Dear colleague,

Here is a worked problem in which an exponential distribution of trap depths makes a programmed cell lose charge sideways as $t^{a/2}$, with $a<1$, instead of $t^{1/2}$. Its material parameters are assumed, so the numbers belong to the model.

## Problem

A vertical string of a three-dimensional charge-trap array has one continuous trapping layer that runs along the channel past all the gates. Treat this layer as an infinite uniform line with coordinate $x$. A gate of length $L$ = 25 nm covers $0<x<L$. At $t=0$, programming leaves electrons trapped with uniform density under this gate and none outside it. You hold the cell at $T$ = 300 K and observe it from $t_1$ = 1 s to $t_d$ = 86400 s, which is one day.

The model has five premises.

1. The trap depth $E$, measured downward from the conduction band edge, has the probability density
$$g(E)=\frac{1}{k_BT_0}\exp\left(-\frac{E-E_0}{k_BT_0}\right),\qquad E\ge E_0,$$
with the assumed values $E_0$ = 0.5 eV and $T_0$ = 1200 K.
2. An electron leaves a trap of depth $E$ at the rate $w=\nu\exp(-E/k_BT)$, with an assumed attempt frequency $\nu$ = 10¹³ s⁻¹.
3. A released electron is recaptured without delay after a step $\xi$ along the string. The step has the density $p(\xi)=e^{-|\xi|/\ell}/2\ell$, with an assumed capture length $\ell$ = 0.4 nm.
4. Every capture, including the one at $t=0$, draws a new depth from $g$. All depths and steps are independent.
5. The electrons do not interact, the traps do not fill, there is no drift, and no charge escapes through the oxides.

The fractional loss $F(t)$ is the fraction of the electrons that lie outside $0<x<L$ at time $t$. An electron that has left and returned counts as retained.

**(a)** Find the distribution of release times and the exponent $a$ of its tail.

**(b)** Find the lateral mean square displacement and its coefficient $K$.

**(c)** Derive the early loss, evaluate it at one second, one minute, one hour and one day, and determine the error of the early-loss formula at these times.

**(d)** Show how to obtain $a$ from readings that begin at $t_1$, when the signal at $t=0$ is unknown.

## Solution

I write Laplace transforms as $\tilde f(s)=\int_0^\infty e^{-st}f(t)\,dt$ and Fourier transforms as $\hat f(k)=\int e^{ikx}f(x)\,dx$. Powers of $s$ are inverted by the rule that $s^{-1-\beta}$ is the transform of $t^\beta/\Gamma(1+\beta)$ for $\beta>-1$.

### (a) Release times

The shallowest traps empty at the rate $w_0=\nu\exp(-E_0/k_BT)$. Any other trap has the rate $w=w_0u$, where $u=\exp[-(E-E_0)/k_BT]$ lies between 0 and 1. The probability of a rate below $w_0u$ is the probability that $E-E_0$ exceeds $-k_BT\ln u$, and by premise 1 this is $u^{T/T_0}$. The density of $u$ is therefore $a\,u^{a-1}$, with

$$a=\frac{T}{T_0}.$$

The probability that an electron is still in its trap a time $t$ after capture is the average of $e^{-wt}$:

$$S(t)=a\int_0^1u^{a-1}e^{-w_0tu}\,du\;\simeq\;\frac{\Gamma(1+a)}{(w_0t)^a}\qquad(w_0t\gg1).\tag{1}$$

The last form follows by extending the integral to infinity. The density of release times, $\psi=-dS/dt$, then falls as $t^{-1-a}$. The mean release time is $\int_0^\infty S\,dt$, which diverges for $a<1$.

With the data, $k_BT$ = 25.9 meV and $E_0/k_BT$ = 19.34, so that $w_0$ = 3.98 × 10⁴ s⁻¹ and $a$ = 0.250. At your first reading $w_0t_1$ = 3.98 × 10⁴, so the condition in (1) holds throughout the observation.

The transport calculation needs the quantity $\varepsilon(s)=s\tilde S(s)=1-\tilde\psi(s)$. With $\sigma=s/w_0$,

$$\varepsilon(s)=a\int_0^1\frac{\sigma\,u^{a-1}}{\sigma+u}\,du=A\sigma^a-R,\qquad A=\frac{\pi a}{\sin\pi a}.\tag{2}$$

Here $A\sigma^a$ is the integral taken from 0 to infinity, by Euler's formula $\int_0^\infty y^{a-1}dy/(1+y)=\pi/\sin\pi a$ for $0<a<1$. The remainder $R$ is the part from 1 to infinity. For real positive $\sigma$, replacing $\sigma+u$ by $u$ in that part gives $0<R<a\sigma/(1-a)$.

In our case $A$ = 1.111. At $s=1/t_1$ the bound on $R$ is 1.1 × 10⁻⁴ of the leading term, and this ratio falls as $s^{1-a}$ toward smaller $s$, that is, toward later times. I use $\varepsilon=A\sigma^a$ in every inversion below.

### (b) Lateral spreading

Let $P(X,t)$ be the density of an electron's displacement $X$ from its starting point. An electron that has made $n$ steps by time $t$ has completed $n$ waits and is partway through the next. By premise 4 the transforms of these waits and steps multiply, so this history contributes $\tilde S\,(\tilde\psi\hat p)^n$. Premise 3 gives $\hat p=1/(1+k^2\ell^2)$. Summing the geometric series over $n$ gives

$$\hat{\tilde P}(k,s)=\frac1s\,\frac{\varepsilon}{1-(1-\varepsilon)\hat p}=\frac1s\left[\varepsilon+\frac{1-\varepsilon}{1+k^2\lambda^2}\right],\qquad\lambda=\frac{\ell}{\sqrt\varepsilon}.$$

The second term has the same dependence on $k$ as $\hat p$, with $\lambda$ in place of $\ell$. Hence

$$\tilde P(X,s)=\frac1s\left[\varepsilon\,\delta(X)+(1-\varepsilon)\,\frac{e^{-|X|/\lambda}}{2\lambda}\right].\tag{3}$$

The delta function has the weight $\varepsilon/s=\tilde S$ and describes the electrons that have not yet moved. With $\varepsilon=A\sigma^a$, the length $\lambda$ obeys

$$\lambda^2=\frac{K}{s^a},\qquad K=\ell^2w_0^{\,a}\,\frac{\sin\pi a}{\pi a}.\tag{4}$$

The coefficient $K$ has the dimension of length squared divided by time to the power $a$. It defines the spreading length

$$\Lambda(t)=\sqrt{Kt^a}.$$

The second moment of (3) is $2(1-\varepsilon)\lambda^2/s=2Ks^{-1-a}-2\ell^2/s$. Its inverse is $2Kt^a/\Gamma(1+a)-2\ell^2$, so that

$$\langle X^2\rangle\simeq\frac{2Kt^a}{\Gamma(1+a)}\qquad(\Lambda\gg\ell).\tag{5}$$

Since $a<1$, the motion is subdiffusive. The data give

$K$ = (0.4 nm)² × (3.98 × 10⁴ s⁻¹)$^a$ / 1.111 = 2.04 $\mathrm{nm^2\,s^{-a}}$.

With $\Gamma(1+a)$ = 0.9064, equation (5) gives 4.49 nm² at one second and 77.0 nm² at one day. The constant that it omits is $2\ell^2$ = 0.32 nm².

### (c) Loss from under the gate

Consider the electrons with a given displacement $X$. Their starting points are uniform over the gate and independent of $X$. If $|X|<L$, those that started within $|X|$ of the edge toward which they moved are now outside, and they make up the fraction $|X|/L$. If $|X|\ge L$, all of them are outside. Both edges are therefore counted in

$$F(t)=\frac{\langle\min(|X|,L)\rangle}{L}.$$

In the average over (3) the delta function contributes nothing, and the exponential gives

$$\frac1\lambda\int_0^LXe^{-X/\lambda}\,dX+\frac L\lambda\int_L^\infty e^{-X/\lambda}\,dX=\lambda\left(1-e^{-L/\lambda}\right).$$

The transform of the loss is thus

$$\tilde F(s)=\frac{(1-\varepsilon)\,\lambda}{sL}\left(1-e^{-L/\lambda}\right).\tag{6}$$

By early loss I mean the stage at which the charge has spread over many capture lengths but over a small part of the gate, $\ell\ll\Lambda\ll L$. At $s=1/t$ we have $\lambda=\Lambda$ and $\varepsilon=\ell^2/\Lambda^2$, so at this stage both $\varepsilon$ and $e^{-L/\lambda}$ are small compared with 1. Dropping them leaves $\tilde F=\sqrt K\,s^{-1-a/2}/L$, whose inverse is

$$\boxed{F_0(t)=\frac{\sqrt{Kt^a}}{L\,\Gamma(1+a/2)}}\tag{7}$$

The loss follows the mean of $|X|$, which is why its exponent is half that of the mean square displacement. Putting $a=1$ and $K=D$ in (7) gives $2\sqrt{Dt/\pi}/L$, the early loss for ordinary diffusion with diffusion coefficient $D$.

With $\Gamma(1+a/2)$ = 0.9417, the two ends of your observation give

$F_0(t_1)$ = 1.43 nm / (25 nm × 0.9417) = 6.06 %,

$F_0(t_d)$ = 5.91 nm / (25 nm × 0.9417) = 25.1 %.

Each decade of time multiplies $F_0$ by $10^{a/2}$ = 1.33, against $\sqrt{10}$ for ordinary diffusion. A square-root law drawn through the same one-second point would reach our one-day value at $t=t_1(t_d/t_1)^a$, which is 17.1 s.

To find the error of (7), first restore the factor $1-\varepsilon$. It adds $-\ell^2s^{a/2-1}/(L\sqrt K)$ to the transform, and the loss becomes

$$F_1(t)=F_0(t)\left[1-\frac{\Gamma(1+a/2)}{\Gamma(1-a/2)}\,\frac{\ell^2}{\Lambda^2}\right].\tag{8}$$

To restore the finite gate length as well, invert the whole of (6). With $\varepsilon=A\sigma^a$ its singularities lie on the negative real axis and at the origin, so the Bromwich line can be bent into the parabola $st=(1+iv)^2$ with $v$ real. On this path $ds/s=2i\,dv/(1+iv)$, and the halves $v>0$ and $v<0$ give complex conjugate contributions. Writing $q=L/\lambda=(L/\Lambda)(1+iv)^a$, we have $\varepsilon=\ell^2q^2/L^2$ and

$$F(t)=\frac2\pi\,\mathrm{Re}\int_0^\infty\frac{e^{(1+iv)^2}}{1+iv}\left(1-\frac{\ell^2q^2}{L^2}\right)\frac{1-e^{-q}}{q}\,dv.\tag{9}$$

The last column of the table comes from numerical integration of (9).

| Time | $\Lambda$ (nm) | $F_0$ from (7), % | $F_1$ from (8), % | $F$ from (9), % |
|---|---|---|---|---|
| one second | 1.43 | 6.06 | 5.65 | 5.65 |
| one minute | 2.38 | 10.11 | 9.86 | 9.86 |
| one hour | 3.97 | 16.86 | 16.72 | 16.69 |
| one day | 5.91 | 25.09 | 24.99 | 24.60 |

Formula (7) overestimates the loss at all four times. At one second, where $\Lambda/\ell$ = 3.57, the result of (9) is lower by 6.8 % of $F_0$, and the finite step length in (8) accounts for this difference. At one day, where $\Lambda/L$ = 0.236, it is lower by 1.9 % of $F_0$. The step length then contributes 0.40 % of $F_0$, and the larger part comes from the finite gate length.

Time runs on a logarithmic axis in the plot, which follows the three expressions for the loss beyond both ends of your observation, with $L$ = 25 nm, $\ell$ = 0.4 nm and $a$ = 0.250 held fixed. At early times $F$ coincides with $F_1$, and both lie below $F_0$ because of the finite step length. At late times $F_1$ joins $F_0$, while $F$ falls increasingly below both as the spreading length becomes a sizeable part of the gate length.

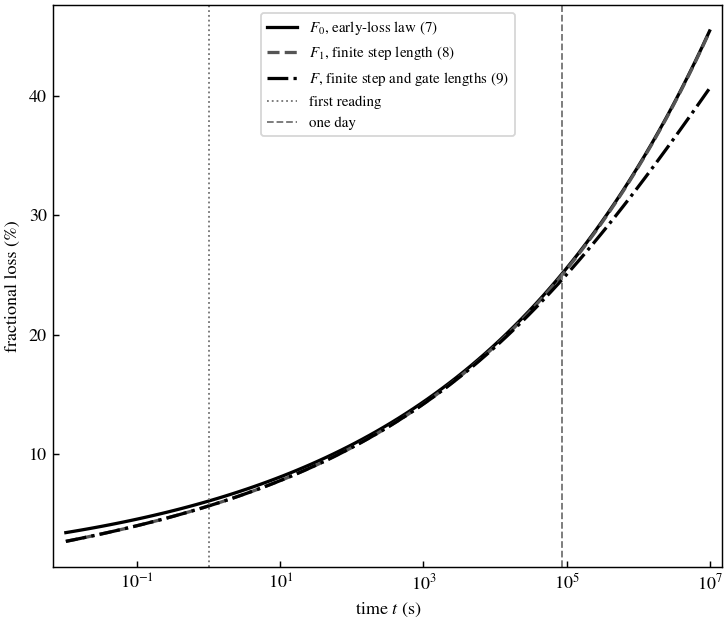

### (d) The exponent from your readings

Suppose that your read signal is linear in the retained charge, $V(t)=V_\infty+\Delta V\,[1-F(t)]$, with both constants unknown. The change since the first reading is then proportional to $F(t)-F(t_1)$, which is not a power of $t$. According to (7), its slope on doubly logarithmic axes is

$$\frac{d\ln[F_0(t)-F_0(t_1)]}{d\ln t}=\frac{a/2}{1-(t_1/t)^{a/2}}.\tag{10}$$

This slope exceeds $a/2$ at every $t>t_1$. It passes through 1/2 at $t=t_1(1-a)^{-2/a}$, which is 9.99 s, and at one day it is still 0.165, against $a/2$ = 0.125. A slope of 1/2 in such a plot therefore does not establish ordinary diffusion.

You can remove both unknown constants with three readings in geometric progression. Take the middle one at $t_2=\sqrt{t_1t_d}$ = 294 s, so that $r=t_2/t_1=t_d/t_2$ = 294. By (7), each step multiplies the loss by $r^{a/2}$, and so

$$\rho=\frac{V(t_2)-V(t_d)}{V(t_1)-V(t_2)}=r^{a/2},\qquad a=\frac{2\ln\rho}{\ln r}.\tag{11}$$

The early-loss formula predicts $\rho$ = 2.03, whereas a square-root law gives $\rho=\sqrt r$ = 17.1.

If the readings follow (9), the loss at $t_2$ is 12.13 % and the ratio is $\rho$ = 1.93. Equation (11) then returns $a$ = 0.231 and $T_0=T/a$ = 1300 K. The estimate of $a$ lies 7.8 % below the model's value because the conditions $\ell\ll\Lambda\ll L$ are met with finite margins.

Under premises 1 to 5, with $T<T_0$, $w_0t\gg1$ and $\ell\ll\Lambda\ll L$, the lateral loss grows as $t^{a/2}$. For your 25 nm gate this law gives 6.06 % after one second and 25.1 % after one day, and including the finite step and gate lengths lowers these values to 5.65 % and 24.6 %.